## Absorption length and removal threshold from ablation depths

**Student:** I have five ablation depths for a ZnO target at 266 nm, and I am to extract an absorption coefficient and a critical energy density from them. How can a depth tell me either?

**Lecturer:** Through a model with four premises.

1. A pulse of uniform fluence $F$, the energy per area, strikes a flat target at normal incidence. A fraction $R$ is reflected and the rest enters the solid.
2. Inside, the light obeys the Beer–Lambert law with absorption coefficient $\alpha$. Neither $\alpha$ nor $R$ changes with fluence or during the pulse.
3. The energy stays where it is absorbed until removal is complete.
4. Material leaves wherever the absorbed energy per volume exceeds a critical value $u_c$, and every pulse finds the remaining solid in the same initial state.

The photon energy is 4.66 eV, above the compiled band gap of 3.44 eV (Miglio 2020), so a single photon has enough energy to lift an electron across the gap. We leave $\alpha$ unknown.

Measure the depth $z$ from the surface as it is before the pulse. The fluence that reaches $z$ is $(1-R)Fe^{-\alpha z}$, and its loss per unit depth is the absorbed energy density,

$$u(z)=\alpha(1-R)F\,e^{-\alpha z}. \tag{1}$$

Since $u$ falls monotonically, the removed layer extends to the depth $d$ at which $u(d)=u_c$. Taking the logarithm gives

$$d=\frac1\alpha\ln\frac{F}{F_{\rm th}},\qquad F_{\rm th}=\frac{u_c}{\alpha(1-R)}. \tag{2}$$

This holds for $F>F_{\rm th}$. At lower fluence even the surface fails to exceed $u_c$, and $d=0$. I shall write $\ell=1/\alpha$ for the absorption length.

**Student:** I would expect twice the energy to remove twice the material. But in your formula doubling $F$ adds a mere $\ell\ln2$, which is less than $d$ for $F>2F_{\rm th}$. Where does the rest go?

**Lecturer:** Of the absorbed energy per area, $(1-R)F$, the part left below the new surface is $\int_d^\infty u\,dz=\ell u_c=(1-R)F_{\rm th}$. The removed layer needs $u_cd$. Whatever it has absorbed beyond that leaves with it, because premise 3 forbids passing it down. The fraction spent on meeting the removal criterion is therefore

$$\eta=\frac{u_cd}{(1-R)F}=\frac{F_{\rm th}}{F}\ln\frac{F}{F_{\rm th}}. \tag{3}$$

Its derivative vanishes at $F=eF_{\rm th}$, where $\eta$ has its maximum, $1/e$.

### The data and the fit

**Student:** Here are the data, made for this exercise and rounded to whole nanometres.

| Fluence $F_i$ (J/cm²) | Depth per pulse $d_i$ (nm) |
|---|---|
| 0.5 | 21 |
| 1.0 | 56 |
| 2.0 | 95 |
| 4.0 | 136 |
| 8.0 | 171 |

The depths have independent Gaussian errors of zero mean and standard deviation $\sigma$ = 2 nm, rounding included. The fluences have no scatter. The fluence scale as a whole has a standard uncertainty of 5 %, and the depth scale one of 2 %.

**Lecturer:** Take both scales as correct for now. All $n=5$ depths are positive, so (2) applies to each. Let $F_g$ be the geometric mean of the fluences and put $x_i=\ln(F_i/F_g)$, so that $\sum x_i=0$. Then (2) is a straight line,

$$d=b+\ell x,\qquad b=\ell\ln\frac{F_g}{F_{\rm th}}.$$

Minimise $\chi^2=\sum(d_i-b-\ell x_i)^2/\sigma^2$. Because the $x_i$ sum to zero, the two conditions $\partial\chi^2/\partial b=0$ and $\partial\chi^2/\partial\ell=0$ separate:

$$b=\frac1n\sum_i d_i,\qquad \ell=\frac1S\sum_i x_id_i,\qquad S=\sum_i x_i^2. \tag{4}$$

The threshold follows from the definition of $b$:

$$F_{\rm th}=F_g\,e^{-q},\qquad q=\frac b\ell. \tag{5}$$

**Student:** I get $F_g$ = 2 J/cm², $S$ = 4.80, $b$ = 95.8 nm and $\ell$ = 54.8 nm. So $\alpha$ = 1.82 × 10⁵ cm⁻¹, $q$ = 1.75 and $F_{\rm th}$ = 0.348 J/cm². But with two free parameters and five points, might a straight line in $F$ itself not do as well?

**Lecturer:** Compare the residuals. For the logarithmic law, data minus fit are 1.2, -1.8, -0.8, 2.2 and -0.8 nm, which gives $\chi^2$ = 2.7. A linear fit of two parameters projects two of the $n$ independent errors out of the residuals. If the model is right, the minimum therefore follows the chi-squared distribution with $n-2=3$ degrees of freedom, which has mean 3 and standard deviation $\sqrt6$. Your value lies within one standard deviation of that mean. The best straight line in $F$, with free slope and intercept, gives $\chi^2$ = 472, more than a hundred standard deviations above the mean, so the data reject it.

The plot below shows your five depths and both fits against the fluence on a logarithmic axis. There the law (2) is a straight line that rises by $\ell$ = 54.8 nm for each factor $e$ in fluence, passes close to every point and, continued below the data, meets $d=0$ at $F_{\rm th}$ = 0.348 J/cm². The best straight line in $F$ appears curved on this axis, and lies too high at both ends of the series and too low at its centre, $F_g$.

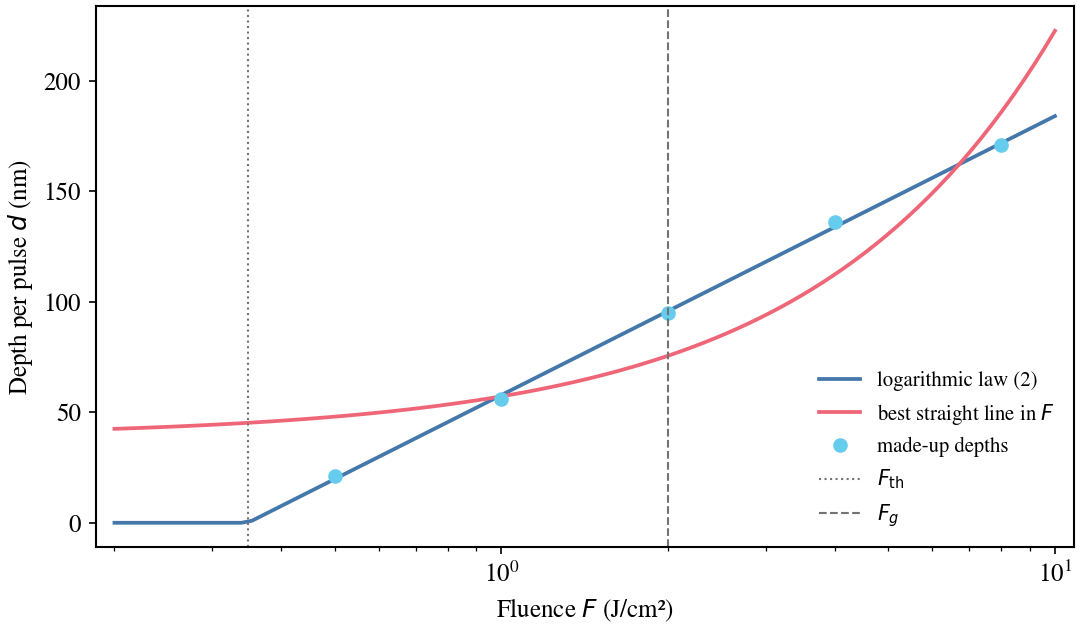

### How the scatter carries through

**Student:** The threshold lies below every fluence in the table. I don't trust an extrapolated number as much as a fitted slope.

**Lecturer:** We can calculate what the extrapolation costs. Both estimates in (4) are linear in the depths, so errors $\delta d_i$ produce $\delta b=\sum\delta d_i/n$ and $\delta\ell=\sum x_i\,\delta d_i/S$. Independence means $\langle\delta d_i\,\delta d_j\rangle=\sigma^2\delta_{ij}$, where the brackets average over repetitions of the series. Hence

$$\langle\delta b^2\rangle=\frac{\sigma^2}{n},\qquad \langle\delta\ell^2\rangle=\frac{\sigma^2}{S},\qquad \langle\delta b\,\delta\ell\rangle=\frac{\sigma^2}{nS}\sum_i x_i=0.$$

From here on work to first order in the errors, and write $\varepsilon_y$ for the relative standard deviation of a quantity $y$. Differentiating $\alpha=1/\ell$ and (5) gives

$$\delta\ln\alpha=-\frac{\delta\ell}{\ell},\qquad \delta\ln F_{\rm th}=-\frac{\delta b}{\ell}+q\,\frac{\delta\ell}{\ell}. \tag{6}$$

Square and average, using the vanishing covariance:

$$\varepsilon_\alpha=\varepsilon_\ell=\frac{\sigma}{\ell\sqrt S},\qquad \varepsilon_{F_{\rm th}}=\frac\sigma\ell\sqrt{\frac1n+\frac{q^2}{S}}. \tag{7}$$

These are 1.7 % and 3.3 %, so the threshold is indeed the less certain. The term $q^2/S$ is the cost of extrapolating, since $q$ is the distance in $\ln F$ from the centre of the data to the threshold. It supplies 76 % of the threshold's variance.

### The critical energy density

**Student:** Now I solve (2) for $u_c$, and I need $R$. Can't I fit it as a third parameter?

**Lecturer:** No. In (2), $u_c$ and $R$ occur in the single combination

$$w=\frac{u_c}{1-R}=\frac{F_{\rm th}}{\ell}.$$

Any two pairs $(u_c,R)$ with the same $w$ predict the same depth at every fluence, so more depths cannot separate them. Your data give $w$ = 63.6 kJ/cm³. To go further, assume for the model $R$ = 0.20, with an assumed standard uncertainty $\sigma_R$ = 0.02. Then $u_c=(1-R)w$ = 50.8 kJ/cm³.

**Student:** And since $w$ is a quotient, I add the two relative errors of (7) in quadrature and get 3.7 %.

**Lecturer:** That rule needs uncorrelated errors. The fitted line pivots about the centre of the data: a steeper line meets $d=0$ closer to that centre, so $\ell$ and $F_{\rm th}$ rise together. From (6), the covariance of their logarithms is $q\sigma^2/(\ell^2S)$. Dividing by the two standard deviations gives the correlation coefficient

$$\rho=\frac{q}{\sqrt{q^2+S/n}},$$

which is 0.87 here. Part of the error therefore cancels in the quotient. Return to the uncorrelated pair $b$ and $\ell$, and subtract $\delta\ell/\ell$ from the second relation in (6):

$$\delta\ln w=-\frac{\delta b}{\ell}+(q-1)\frac{\delta\ell}{\ell},\qquad \varepsilon_w=\frac\sigma\ell\sqrt{\frac1n+\frac{(q-1)^2}{S}}. \tag{8}$$

The result is 2.1 %, smaller than the error of the threshold from which $w$ was calculated.

**Student:** At $q=1$ the slope error would drop out of (8) altogether. That looks like an accident of the algebra.

**Lecturer:** By (5), $q=1$ means $F_g=eF_{\rm th}$, the fluence at which (3) has its maximum. There $d=\ell$, so $d/F=1/(ew)$. The height of the maximum of $d/F$ thus fixes $w$, and misjudging the position of a maximum does not change its height to first order. A series centred there would give $\varepsilon_w=\sigma/(\ell\sqrt n)$ = 1.6 %, the least that (8) allows for this $n$ and $\sigma$.

**Student:** Then I should scale all five fluences down until their geometric mean is 0.947 J/cm².

**Lecturer:** Your lowest fluence would become 0.237 J/cm², below the threshold, where the straight line no longer applies. With $q=1$, every point must satisfy $x_i>-1$. For five points equally spaced in $\ln F$, the step must then be less than $1/2$, so $S<5/2$. By (7), the error of $\alpha$ would exceed 2.3 %, compared with the present 1.7 %. With such a series you gain precision in $w$ and lose it in $\alpha$.

### Errors that the residuals cannot show

**Student:** We still have the two scale uncertainties. Wouldn't a wrong scale have spoiled the fit?

**Lecturer:** Suppose every recorded fluence is $k_F$ times the true one, and every recorded depth $k_d$ times the true one. The factor $k_F$ multiplies $F_g$ and cancels from each $x_i$. The factor $k_d$ multiplies both $b$ and $\ell$ and cancels from $q$. A straight line remains a straight line, and (4) and (5) return

$$\alpha'=\frac{\alpha}{k_d},\qquad F_{\rm th}'=k_FF_{\rm th},\qquad w'=\frac{k_F}{k_d}\,w.$$

The fit cannot reveal either factor. The fluence scale leaves $\alpha$ untouched, and the depth scale leaves $F_{\rm th}$ untouched. An error in the reflectance affects neither of them, but adds $-\delta R/(1-R)$ to $\delta\ln u_c$.

Take the scatter, the two scales and the reflectance as mutually independent. Their contributions to each relative standard uncertainty then add in quadrature.

| Source | $\alpha$ or $\ell$ (%) | $F_{\rm th}$ (%) | $u_c$ (%) |
|---|---|---|---|
| Scatter of the depths | 1.7 | 3.3 | 2.1 |
| Fluence scale | 0 | 5.0 | 5.0 |
| Depth scale | 2.0 | 0 | 2.0 |
| Reflectance | 0 | 0 | 2.5 |
| Total | 2.6 | 6.0 | 6.3 |

**Student:** So my answer is $\ell$ = 54.8 ± 1.4 nm, $F_{\rm th}$ = 0.348 ± 0.021 J/cm² and $u_c$ = 50.8 ± 3.2 kJ/cm³. Could I improve $u_c$ by repeating the series many times?

**Lecturer:** Averaging $m$ independent series divides the first row by $\sqrt m$ and leaves the other sources as they are. As $m\to\infty$, the uncertainty of $u_c$ falls from 6.3 % to 5.9 %. The largest entry in that column is the fluence scale, so removing that error would gain more than removing all the scatter.

### What the inferred numbers mean

**Student:** How much is $u_c$ on the atomic scale?

**Lecturer:** The wurtzite cell has volume $\tfrac{\sqrt3}{2}a^2c$ and holds two formula units, so each occupies $v=\tfrac{\sqrt3}{4}a^2c$. The compiled lattice constants $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv:1206.3780) give $v$ = 23.8 Å³. Then $u_cv$ = 7.6 ± 0.5 eV, the energy of 1.6 photons per formula unit. This rests on the made-up depths and the assumed reflectance, so it belongs to the model and is no measured property of ZnO.

**Student:** I still doubt premise 3. Heat flows, and the depths say nothing about time.

**Lecturer:** We can turn that premise into a condition on time. With constant thermal conductivity $\kappa$ and heat capacity per volume $C$, conduction obeys

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial z^2},\qquad D=\frac\kappa C.$$

The profile (1) has $\partial^2u/\partial z^2=u/\ell^2$. At every $z>0$ it therefore starts to change at the relative rate $1/t_h$, where $t_h=\ell^2/D$. Assume a heat capacity of 3 $k_B$ per atom, with two atoms in the volume $v$, and hold $\kappa$ at the compiled room-temperature lattice value of 60 W/(m K) (Toher 2017). The fitted $\ell$ then gives $t_h$ = 0.17 ns. In this model, reading the fitted slope as the optical absorption length, and $(1-R)w$ as the critical energy density, requires absorption and removal to be over in a time short compared with $t_h$.